Components and species: counting with the rank of the formula matrix

Iron, FeO and Fe3O4 in contact with a gas of H2 and H2O make five species built from three elements. How many of temperature, pressure and gas composition can still be chosen? Cover the text after each "Predict" and answer before reading on.

1. Premises and conventions

• The system is closed and at equilibrium, with uniform temperature T and pressure p. Its P phases are bulk phases, without surface terms.
• N counts distinct chemical species. A species found in several phases is counted once. Each pure solid is a species of its own, present in its own phase alone.
• Every listed species is present in a positive amount, and every reaction that conserves atoms can proceed in both directions.
• The chemical potential μ of a species in a phase depends on T, p and the mole fractions of that phase.
• The species are neutral until section 5.
• The conditions counted below are independent: their differentials at the equilibrium state are linearly independent.

The formula matrix A has one row per element and one column per species. Its entry A(e,i) is the number of atoms of element e in one formula unit of species i. With the columns in the order Fe, FeO, Fe3O4, H2, H2O:

Fe: 1  1  3  0  0
O:  0  1  4  0  1
H:  0  0  0  2  2

2. How many reactions are independent?

Write a reaction as a list ν of N coefficients, positive for products and negative for reactants. Element e is conserved if Σᵢ A(e,i) νᵢ = 0. For all elements together, Aν = 0.

Predict: how many linearly independent lists ν satisfy this?

The solutions form the null space of A. By the rank–nullity theorem its dimension is N − rank(A), so

R = N − rank(A).

Since A has integer entries, the null space has a basis of rational vectors. Multiplying each by a common denominator gives whole-number coefficients, so the basis can be written as R ordinary reactions.

Now apply this to the iron system. The columns Fe, FeO and H2 form a 3 × 3 block with determinant 2. This is not zero, so rank(A) = 3 and R = 5 − 3 = 2. One basis is

(1) FeO + H2 → Fe + H2O, ν = (1, −1, 0, −1, 1)
(2) Fe3O4 + H2 → 3 FeO + H2O, ν = (0, 3, −1, −1, 1)

Predict: is 4 FeO → Fe + Fe3O4 a third independent reaction?

No. Its list (1, −4, 1, 0, 0) is list (1) minus list (2).

3. What equilibrium demands

At fixed T and p, the Gibbs energy G is a minimum with respect to every permitted change. All amounts are positive, so each change can run either way, and the first-order change of G must vanish.

Moving a small amount dn of species i from phase α to phase β changes G by (μᵢ in β − μᵢ in α) dn. Hence μᵢ has the same value in every phase that contains i.

Advancing a reaction by dξ changes G by (Σᵢ νᵢμᵢ) dξ. Hence Σᵢ νᵢμᵢ = 0.

Predict: must this last condition be imposed for every reaction that can be written?

No. The sum is linear in ν, so if it vanishes for R basis reactions, it vanishes for all their combinations. Reactions contribute R conditions.

4. The count

Let phase α contain s(α) species, and let S be the sum of s(α) over the phases.

Variables: T and p give 2. The mole fractions in each phase add to 1, so phase α gives s(α) − 1. The total is 2 + S − P.

Transfer conditions: a species present in m phases gives m − 1 equalities. Adding m over all species counts each species–phase pair once, so that sum is also S. The total is S − N.

Reaction conditions: R.

Extra conditions: r further independent relations among the intensive variables.

Predict: what happens to S when conditions are subtracted from variables?

F = (2 + S − P) − (S − N) − R − r

S cancels, leaving

F = N − R − r − P + 2.

Because the conditions are independent, the implicit function theorem makes F the number of intensive variables that can be varied independently near the equilibrium state. Inserting R = N − rank(A) gives

F = rank(A) − r − P + 2.

Here the number of components is defined as C = rank(A), before the r relations are subtracted.

Predict: if O2 is added to the species list of the gas, does F change?

N rises from 5 to 6. The new column adds no row, so the rank stays 3 and R rises from 2 to 3. N − R, and with it F, is unchanged.

Predict: is C the number of elements?

Not in general. Liquid water with its vapour, described by the one species H2O, has two elements but a single column. So C = 1, and with P = 2 and r = 0, F = 1.

5. Which relations belong in r?

Preparation. Let a gas of H2, H2O and O2 be made from H2O alone. It contains two H atoms per O atom, which requires x(H2) = 2 x(O2). This relates mole fractions within one phase, so r = 1. With N = 3, R = 1 and P = 1, F = 2.

Predict: pure FeO partly decomposes into equal amounts of Fe and Fe3O4. Is r = 1 again?

No. The equality relates amounts of two separate pure phases, whose mole fractions are 1 whatever the amounts are. So r = 0. With N = 3, R = 1 and P = 3, F = 1.

Electroneutrality. Let ions occur in one phase. Reactions must now conserve charge as well as atoms, so A receives an additional row containing the charges. The electric potential of the phase then cancels from every balanced sum Σᵢ νᵢμᵢ. Neutrality of the phase is a separate relation among its mole fractions and contributes 1 to r.

Take a solution with the species H2O, H⁺, OH⁻, Fe²⁺ and Fe³⁺. The element rows alone have rank 3 and would allow two reactions, among them Fe²⁺ → Fe³⁺, which creates charge. With the charge row the rank is 4, leaving R = 1: H2O → H⁺ + OH⁻. Then F = 5 − 1 − 1 − 1 + 2 = 4.

6. Numerical illustration: three solids under H2–H2O gas

Let Fe, FeO and Fe3O4 coexist with the gas. There are three solid phases and one gas phase, so P = 4. With r = 0,

F = 5 − 2 − 0 − 4 + 2 = 1.

Predict: which of T, p and gas composition is free?

The count does not tell, so a model is needed. Treat the solids as pure and stoichiometric, with chemical potentials assumed independent of p. Treat the gas as ideal, so that μᵢ = μᵢ°(T) + R_g T ln(xᵢp/p°), where R_g is the gas constant and p° the standard pressure. Let y = x(H2O)/x(H2).

Each of reactions (1) and (2) consumes one H2 and forms one H2O, so p and p° cancel. With constant standard reaction enthalpies ΔH and entropies ΔS, the two equilibrium conditions are

ln y = ΔS₁/R_g − ΔH₁/(R_g T)
ln y = ΔS₂/R_g − ΔH₂/(R_g T)

The assumed model parameters, per mole of reaction as written, are:

ΔH₁ = 16 kJ/mol, ΔS₁ = 10 J/(mol K)
ΔH₂ = 60 kJ/mol, ΔS₂ = 62 J/(mol K)

First check independence. Bring all terms of each condition to the left and differentiate with respect to T and y. The determinant of the four derivatives is (ΔH₂ − ΔH₁)/(R_g T² y). It is not zero, because the two enthalpies differ. The conditions therefore fix T and y, while p appears in neither. The one freedom is the pressure.

Equating the right-hand sides and multiplying by R_g T gives

T = (ΔH₂ − ΔH₁)/(ΔS₂ − ΔS₁) = 846.2 K.

Reaction (1) then gives y = 0.342, and reaction (2) gives y = 0.342. Since x(H2) + x(H2O) = 1, the water fraction is

x(H2O) = y/(1 + y) = 0.255.

At a chosen total pressure of 100 kPa, the partial pressure of H2O is 25.5 kPa. Doubling the total pressure doubles this partial pressure but leaves T and y unchanged.

The ratio y = x(H2O)/x(H2) is plotted against T for each of the two equilibrium conditions taken alone, with the assumed values of ΔH₁, ΔS₁, ΔH₂ and ΔS₂ held fixed. Along either curve T can still vary, but both conditions hold together only at the crossing, at T = 846.2 K and y = 0.342.

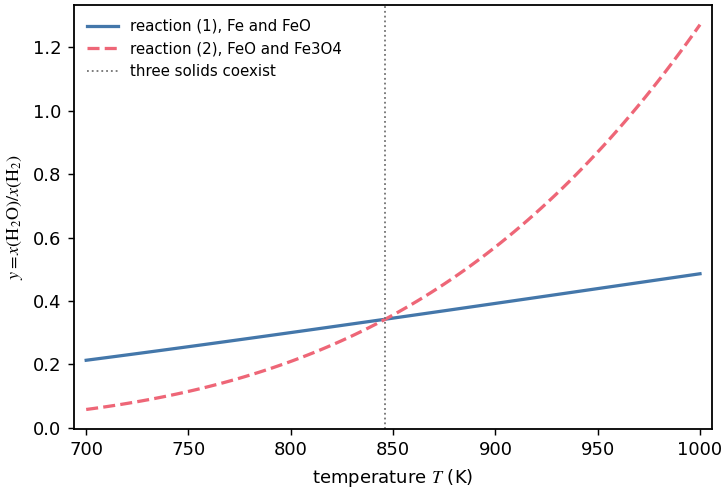

Predict: what remains free if Fe3O4 is absent?

The species are now Fe, FeO, H2 and H2O, so N = 4. The block used in section 2 is still available, so the rank is 3 and R = 1. With P = 3 and r = 0, F = 2. Condition (1) alone remains: T and p can be chosen, and T then determines y.